Threshold current density for a dislocation at the cathode side of a SiC body diode

PROBLEM

The body diode of a 1200 V SiC MOSFET has a drift layer of thickness 2d = 10 µm between its p+ anode and its n+ cathode. It conducts in steady state at 300 K. A basal-plane dislocation lies at the drift-layer/n+ interface. The model lets its stacking fault expand once the carrier density there reaches a critical value n_th.

Assumed model parameters:
• electron mobility μn = 800 cm²/(V s)
• hole mobility μp = 100 cm²/(V s)
• high-injection lifetime τ = 200 ns
• critical density n_th = 10¹⁷ cm⁻³
• drift-layer doping N_D = 8 × 10¹⁵ cm⁻³

Find the threshold current density J_th. Then find the threshold for the same dislocation at the anode interface.

SOLUTION, AS MARGIN COMMENTS

1. On "high-injection base"

Premises: one-dimensional flow, n = p with N_D neglected, uniform μn, μp and τ, and the Einstein relation D = μV_T with V_T = kT/q. Here q > 0 is the elementary charge. The anode is at x = −d, the cathode at x = +d, and J > 0 flows towards +x. A prime means d/dx.

Jn = qμn(nE + V_T n′)
Jp = qμp(nE − V_T n′)
Jn′ = qn/τ, Jp′ = −qn/τ

The field is not set to zero; it cancels. Divide each current by its qμ, subtract, and differentiate:

2V_T n″ = (n/τ)(1/μn + 1/μp)

This is Da n″ = n/τ, with Da = 2V_T μnμp/(μn + μp) = 2DnDp/(Dn + Dp). The ambipolar diffusion length follows from La² = Da τ.

2. On "ideal emitters"

No electrons leave into the p+ region and no holes leave into the n+ region.

At x = +d, Jp = 0 gives nE = V_T n′. Drift and diffusion then contribute equally to Jn, so J = 2qDn n′(d).

At x = −d, Jn = 0 gives nE = −V_T n′, so J = −2qDp n′(−d).

Drift thus doubles the diffusion current at each contact.

3. On the two hyperbolic terms

Write n = A cosh(x/La) + C sinh(x/La), and let B = (μn − μp)/(μn + μp). Subtracting and adding the two end slopes separates the coefficients:

n′(d) − n′(−d) = (2/La) A sinh(d/La) = J/(qDa)
n′(d) + n′(−d) = (2/La) C cosh(d/La) = −BJ/(qDa)

Since La/Da = τ/La,

n(x) = (Jτ/2qLa) [cosh(x/La)/sinh(d/La) − B sinh(x/La)/cosh(d/La)]

4. On the minus sign before B

The cathode is at x = +d, so the odd term keeps its minus sign. Setting n(d) = n_th gives

J_th = 2qLa n_th / {τ [coth(d/La) − B tanh(d/La)]}

The bracket is positive because coth(d/La) > 1 and |B| < 1. Hence n(d) rises in proportion to J, and J_th is the current density at which the criterion is first met.

5. On the numbers

V_T = 25.85 mV
Da = 4.596 cm²/s
La = √(Da τ) = 9.587 × 10⁻⁴ cm = 9.587 µm
d/La = (5 µm)/(9.587 µm) = 0.5215
B = 0.7778
coth(d/La) − B tanh(d/La) = 1.716

J_th/2 = (1.602 × 10⁻¹⁹ C) × (9.587 × 10⁻⁴ cm) × (10¹⁷ cm⁻³) / [(2.00 × 10⁻⁷ s) × 1.716]

The units are C cm⁻² s⁻¹ = A/cm², and

J_th = 89.5 A/cm²

6. On the other interface

At x = −d the odd term changes sign:

J_th(anode) = 2qLa n_th / {τ [coth(d/La) + B tanh(d/La)]} = 62.4 A/cm²

For the same n_th, the cathode position tolerates 1.43 times the current density. The cause is μn > μp, which makes B positive and the density higher at the anode.

The carrier density n(x) is plotted across the base at the two threshold current densities, for 2d = 10 µm, T = 300 K, μn = 800 cm²/(V s), μp = 100 cm²/(V s) and τ = 200 ns. At the anode threshold, n equals n_th at x = −d and is lower everywhere else. At the cathode threshold, n equals n_th at x = +d, while the density at the anode interface is already 1.43 times n_th.

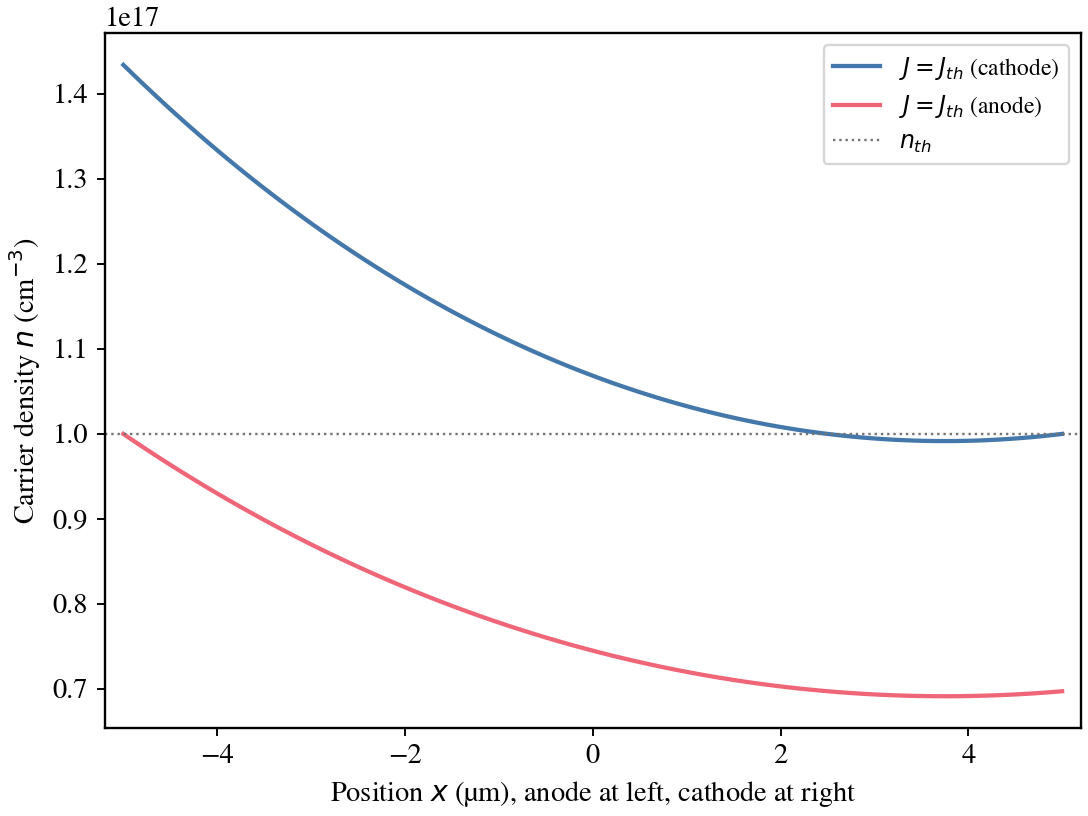

7. On the shortcut "charge divided by lifetime"

Integrating n(x) removes the odd term and leaves J = (q/τ)∫n dx over the base. The mean density at threshold is therefore

J_th τ/(2qd) = 1.12 × 10¹⁷ cm⁻³

This exceeds n_th. Putting n_th in place of the mean gives 2qd n_th/τ = 80.1 A/cm², which is below J_th. For small d/La, expansion of the bracket gives

J_th ≈ (2qd n_th/τ)[1 + (B − 1/3)(d/La)²]

To this order the shortcut is too low when B > 1/3, as here.

8. On the neglected doping

The density is smallest where n′ = 0, at tanh(x/La) = B tanh(d/La). This gives x = 3.75 µm, on the cathode side of the middle. At J_th the density there is 9.92 × 10¹⁶ cm⁻³, so N_D is at most 8.1 % of n anywhere in the base.

ANSWER

In this model the threshold is 89.5 A/cm² for the dislocation at the cathode interface and 62.4 A/cm² at the anode interface.